\section*{Beat frequencies in interferometric trench endpoint detection}

While a trench is etched through a mask, light reflected from the trench bottom interferes with light reflected from the mask. Both surfaces move, so the signal oscillates. For an opaque mask there is one frequency, set by the difference of the two rates. A transparent mask adds a thin-film fringe and a further family of beats between the trench and the mask. This page derives the frequencies, their amplitudes and the depth that follows from them.

\subsection*{Premises and conventions}

\begin{enumerate}
\item A monochromatic plane wave of vacuum wavelength $\lambda$ falls at normal incidence on a periodic pattern and is coherent across mask and trenches. We write $k=2\pi/\lambda$ and use the time factor $e^{-i\omega t}$, so an absorbing medium has an index with positive imaginary part. The gas has index 1, and all media are non-magnetic.
\item Mask tops and trench bottoms are flat. Each region reflects the field above it as an unbounded plane surface would, and sidewalls contribute nothing.
\item The substrate is opaque: light that enters it does not return.
\item The detector takes the specular order, that is, the part of the reflected field with no transverse wavevector.
\item The surfaces move slowly enough that the stationary reflection coefficients hold at each instant.
\item Some mask remains throughout the observation.
\end{enumerate}

Heights $z$ are measured upward from the fixed interface between mask and substrate. The mask has thickness $h(t)$, so its top is at $z=h$. The trench has depth $d(t)$ below the interface, so its bottom is at $z=-d$. With constant rates,
\begin{equation}
h(t)=h_0-G_m t,\qquad d(t)=d_0+G_e t,\qquad G_m>0,\quad G_e>0 .
\end{equation}
Thus $G_e$ is the speed of the trench bottom relative to the fixed interface, not relative to the receding mask top.

\subsection*{The specular amplitude}

The incident wave travels downward as $e^{-ikz}$. Suppose that a surface at height $z_0$ has amplitude reflection coefficient $r$. The reflected wave travels upward and must equal $r$ times the incident wave at $z=z_0$. It is therefore
\begin{equation}
r\,e^{-2ikz_0}\,e^{ikz},
\end{equation}
because at $z=z_0$ this reduces to $r\,e^{-ikz_0}$. The factor in front of $e^{ikz}$ is the amplitude of the reflected wave, referred to the fixed plane $z=0$.

Let $\rho$ be the reflection coefficient of the mask, referred to its top surface, and $r_s$ that of the bare substrate. Putting $z_0=h$ for the mask and $z_0=-d$ for the trench gives
\begin{equation}
A_m=\rho\,e^{-2ikh},\qquad A_t=r_s\,e^{2ikd}.
\end{equation}

Let the trenches occupy the area fraction $a$, with $0<a<1$. The component of the reflected field with no transverse wavevector is the average of the field over the pattern:
\begin{equation}
A_0=(1-a)A_m+aA_t .
\end{equation}
The specular power divided by the incident power is
\begin{equation}
S=|A_0|^2=(1-a)^2|\rho|^2+a^2|r_s|^2
+2a(1-a)\,\mathrm{Re}\!\left[\rho^{*}r_s\,e^{2ik(h+d)}\right].
\end{equation}
The last term carries the interference between trench and mask.

The choice of the specular order matters. The mean of the squared amplitude over the pattern is
\begin{equation}
(1-a)|A_m|^2+a|A_t|^2=|A_0|^2+a(1-a)|A_t-A_m|^2 ,
\end{equation}
as expanding the right-hand side shows. By Parseval's theorem the left-hand side is the sum of the squared amplitudes of all diffraction orders, so the last term belongs to the non-specular orders. The left-hand side has no product of $A_m$ and $A_t$. A signal proportional to this sum would therefore show no beat between trench and mask: what the specular order gains, the other orders lose.

\subsection*{Opaque mask}

If light that enters the mask does not return, $\rho$ is a constant $r_m$, independent of $h$. With $\psi=\arg(r_m^{*}r_s)$ the specular power becomes
\begin{equation}
S=(1-a)^2|r_m|^2+a^2|r_s|^2+2a(1-a)|r_m r_s|\cos\!\left[2k(h+d)+\psi\right].
\end{equation}
The phase contains the full step height $h+d$ between mask top and trench bottom, travelled twice. Its rate of change is
\begin{equation}
\frac{d}{dt}\,2k(h+d)=2k(G_e-G_m)=2\pi\,\frac{2(G_e-G_m)}{\lambda}.
\end{equation}
A cosine does not reveal the sign of its frequency, so the observed frequency is
\begin{equation}
f_{\mathrm{top}}=\frac{2\,|G_e-G_m|}{\lambda}.
\end{equation}
Mask erosion lowers the upper surface while etching lowers the lower one, which is why the rates subtract. At equal rates the step height is constant and the oscillation stops.

\subsection*{Transparent mask: the reflection coefficient}

Now let the mask have a real index $n>1$. For normal incidence from index $N_a$ onto index $N_b$, the Fresnel coefficient of the electric field is $(N_a-N_b)/(N_a+N_b)$. With the complex substrate index $N_s$ we need
\begin{equation}
r_1=\frac{1-n}{1+n},\qquad r_2=\frac{n-N_s}{n+N_s},\qquad r_s=\frac{1-N_s}{1+N_s}.
\end{equation}
Here $r_1$ belongs to the mask top seen from the gas, and $r_2$ to the interface seen from the mask. Seen from inside the mask, the top has the coefficient $-r_1$. The product of the transmission coefficients into and out of the mask is
\begin{equation}
\frac{2}{1+n}\cdot\frac{2n}{1+n}=\frac{4n}{(1+n)^2}=1-r_1^2 .
\end{equation}

One round trip through the mask adds the phase $\varphi=2nkh$. Light that has been reflected $m$ times at the interface has also been reflected $m-1$ times at the inside of the top. Summing all these contributions gives
\begin{equation}
\rho=\sum_{m=0}^{\infty}c_m e^{im\varphi},\qquad
c_0=r_1,\qquad c_m=(1-r_1^2)(-r_1)^{m-1}r_2^{\,m}\quad(m\ge 1).
\end{equation}
The substrate is passive and $n$ is real, so $|r_2|\le 1$. Since $|r_1|<1$, we have $|r_1r_2|<1$ and the geometric series converges:
\begin{equation}
\rho=r_1+\frac{(1-r_1^2)r_2e^{i\varphi}}{1+r_1r_2e^{i\varphi}}
=\frac{r_1+r_2e^{i\varphi}}{1+r_1r_2e^{i\varphi}} .
\end{equation}
The closed form is convenient for computing the signal, and the series displays its frequencies.

\subsection*{Transparent mask: the frequencies}

The specular power has two time-dependent parts.

\textbf{Film fringe.} The term $(1-a)^2|\rho|^2$ depends on time through $\varphi=2nkh$ alone. Its phase changes at the rate $-2nkG_m$, so its fundamental frequency is
\begin{equation}
f_{\mathrm{film}}=\frac{2nG_m}{\lambda}.
\end{equation}
Multiple reflections add the harmonics $p f_{\mathrm{film}}$ with $p=2,3,\dots$. This fringe tracks the loss of mask and does not involve the trench.

\textbf{Trench beats.} Inserting the series for $\rho$ into the interference term gives
\begin{equation}
2a(1-a)\sum_{m=0}^{\infty}\mathrm{Re}\!\left[c_m^{*}r_s\,e^{i\Theta_m}\right],\qquad
\Theta_m=2k(h+d)-2mnkh .
\end{equation}
Differentiating the phase,
\begin{equation}
\frac{d\Theta_m}{dt}=2k\left(G_e-G_m+mnG_m\right).
\end{equation}
The term $m=0$ is the beat between trench bottom and mask top. It has the frequency $f_{\mathrm{top}}$ already found for the opaque mask. The term $m=1$ is the beat between the trench bottom and the buried interface:
\begin{equation}
f_{\mathrm{int}}=\frac{2\left[G_e+(n-1)G_m\right]}{\lambda}.
\end{equation}
The interface does not move, yet $G_m$ enters. As the mask thins, gas of index 1 replaces material of index $n$ above the interface. This shortens the optical path to the interface, while the geometric path to the trench bottom grows.

From here on we take $G_e>G_m$. The three frequencies then satisfy
\begin{equation}
f_{\mathrm{int}}=f_{\mathrm{top}}+f_{\mathrm{film}},
\end{equation}
and the terms with $m\ge 2$ lie at $f_{\mathrm{top}}+mf_{\mathrm{film}}$. Two independent frequencies therefore fix the whole spectrum, just as two rates fix the motion.

\subsection*{Amplitudes of the three lines}

A trench beat can coincide with a harmonic of the film fringe when $pf_{\mathrm{film}}=f_{\mathrm{top}}+mf_{\mathrm{film}}$, which requires $(G_e-G_m)/(nG_m)$ to be an integer. We exclude this case, so each line has its own amplitude. By amplitude we mean the factor in front of the cosine in $S$.

The coefficients $c_0$ and $c_1$ give the two beat amplitudes directly:
\begin{equation}
B_{\mathrm{top}}=2a(1-a)|r_1r_s|,\qquad
B_{\mathrm{int}}=2a(1-a)(1-r_1^2)|r_2r_s| .
\end{equation}

For the film fringe we need the coefficient $F_1$ of $e^{i\varphi}$ in $|\rho|^2$. It collects all products $c_{j+1}c_j^{*}$:
\begin{equation}
F_1=c_1c_0+\sum_{j=1}^{\infty}c_{j+1}c_j^{*}
=r_1r_2(1-r_1^2)-r_1r_2(1-r_1^2)^2|r_2|^2\sum_{j=1}^{\infty}\left(r_1^2|r_2|^2\right)^{j-1}.
\end{equation}
Summing the geometric series and combining the two terms,
\begin{equation}
F_1=r_1r_2(1-r_1^2)\left[1-\frac{(1-r_1^2)|r_2|^2}{1-r_1^2|r_2|^2}\right]
=\frac{r_1r_2(1-r_1^2)(1-|r_2|^2)}{1-r_1^2|r_2|^2}.
\end{equation}
The coefficient of $e^{-i\varphi}$ is $F_1^{*}$, and together the two form a cosine of amplitude $2|F_1|$. Hence
\begin{equation}
B_{\mathrm{film}}=2(1-a)^2|F_1| .
\end{equation}

Higher terms follow from $c_{m+1}=-r_1r_2c_m$ for $m\ge1$. Each further trench beat, and each further film harmonic, is smaller than its predecessor by the factor $|r_1r_2|$. Within the trench beats this statement starts at $m=1$. The first two compare as
\begin{equation}
\frac{B_{\mathrm{int}}}{B_{\mathrm{top}}}=\frac{(1-r_1^2)|r_2|}{|r_1|} .
\end{equation}
This ratio does not depend on the open area. When it exceeds 1, the beat with the buried interface is stronger than the beat with the mask top.

\subsection*{From fringes to depth}

Solving the expressions for $f_{\mathrm{film}}$ and $f_{\mathrm{top}}$ for the rates gives
\begin{equation}
G_m=\frac{\lambda f_{\mathrm{film}}}{2n},\qquad
G_e=\frac{\lambda}{2}\left(f_{\mathrm{top}}+\frac{f_{\mathrm{film}}}{n}\right).
\end{equation}
Over a time $T$ the lines complete $N_{\mathrm{top}}=f_{\mathrm{top}}T$, $N_{\mathrm{film}}=f_{\mathrm{film}}T$ and $N_{\mathrm{int}}=N_{\mathrm{top}}+N_{\mathrm{film}}$ cycles, whole or fractional. The depth gained is
\begin{equation}
\Delta d=G_eT=\frac{\lambda}{2}\left(N_{\mathrm{top}}+\frac{N_{\mathrm{film}}}{n}\right)
=\frac{\lambda}{2}\left(N_{\mathrm{int}}-\frac{n-1}{n}N_{\mathrm{film}}\right).
\end{equation}

Two misreadings have simple consequences. Taking $\lambda N_{\mathrm{top}}/2$ as the depth gives $(G_e-G_m)T$, which is too small by the mask loss $G_mT$. Mistaking the interface beat for the top beat, and then adding the known mask loss, gives
\begin{equation}
\frac{\lambda}{2}N_{\mathrm{int}}+G_mT=G_eT+nG_mT ,
\end{equation}
which is too large by $nG_mT$.

To keep the two beats apart, the record must be long enough. Complex oscillations whose frequencies differ by $\Delta f$ are orthogonal over a time $T$ when $T\Delta f$ is a non-zero integer. Here $\Delta f=f_{\mathrm{film}}$, so the shortest such time is $1/f_{\mathrm{film}}$. During it the mask loses the thickness $\lambda/(2n)$.

\subsection*{Illustration: silicon trench etch with an oxide hard mask}

Consider a model of a silicon trench etch with an SiO$_2$ hard mask, observed at 405~nm. The given rates are $G_e=10$~nm/s and $G_m=1$~nm/s, the initial mask thickness is 500~nm, and the etch lasts 300~s. We assume a mask index $n=1.47$, a substrate index $N_s=5.4+0.3\,i$ and an open area fraction $a=0.4$. The substrate is taken as opaque, as in the premises. The results belong to this model.

The mask loses 300~nm, so some of it remains. The ratio $(G_e-G_m)/(nG_m)$ is 6.12, which is not an integer, so the lines are distinct. The formulas above give:

\begin{center}
\begin{tabular}{lccc}
Line & Frequency (1/s) & Period (s) & Amplitude in $S$ \\
\hline
Trench and mask top & 0.0444 & 22.5 & 0.0629 \\
Film fringe & 0.00726 & 138 & 0.0514 \\
Trench and interface & 0.0517 & 19.3 & 0.183
\end{tabular}
\end{center}

The strongest oscillation is the beat between trench and buried interface. The mask loss exceeds $\lambda/(2n)=138$~nm, so the record is longer than the shortest time for which the two beats are orthogonal.

The amplitude formulas for the three lines are plotted against the open area fraction $a$, with $n=1.47$ and $N_s=5.4+0.3\,i$ held fixed. Both trench beats are largest at $a=1/2$, whereas the film fringe weakens steadily as the mask area shrinks. The film fringe is the strongest line below $a=0.158$; above this value the beat between trench and buried interface is the strongest.

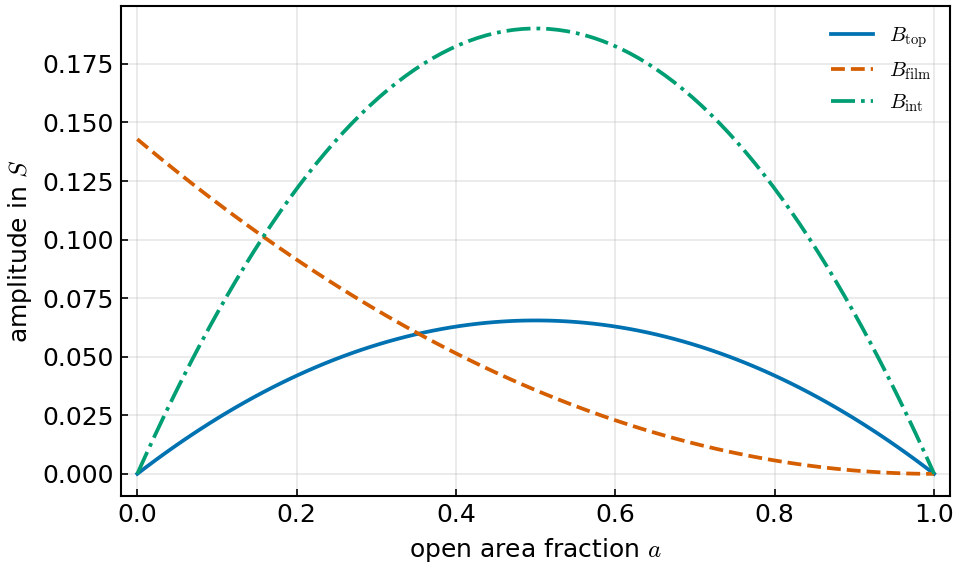

At the end of the etch the counts are $N_{\mathrm{top}}=13.3$, $N_{\mathrm{film}}=2.18$ and $N_{\mathrm{int}}=15.5$. The depth formula returns
\begin{equation}
\Delta d=\frac{\lambda}{2}\left(N_{\mathrm{top}}+\frac{N_{\mathrm{film}}}{n}\right)=3000\ \mathrm{nm}.
\end{equation}
Using $\lambda N_{\mathrm{top}}/2$ alone would give 2700~nm. Mistaking the strongest line for the top beat, with the mask loss added, would give 3441~nm. The endpoint depth thus depends on assigning each line to its pair of surfaces before counting its fringes.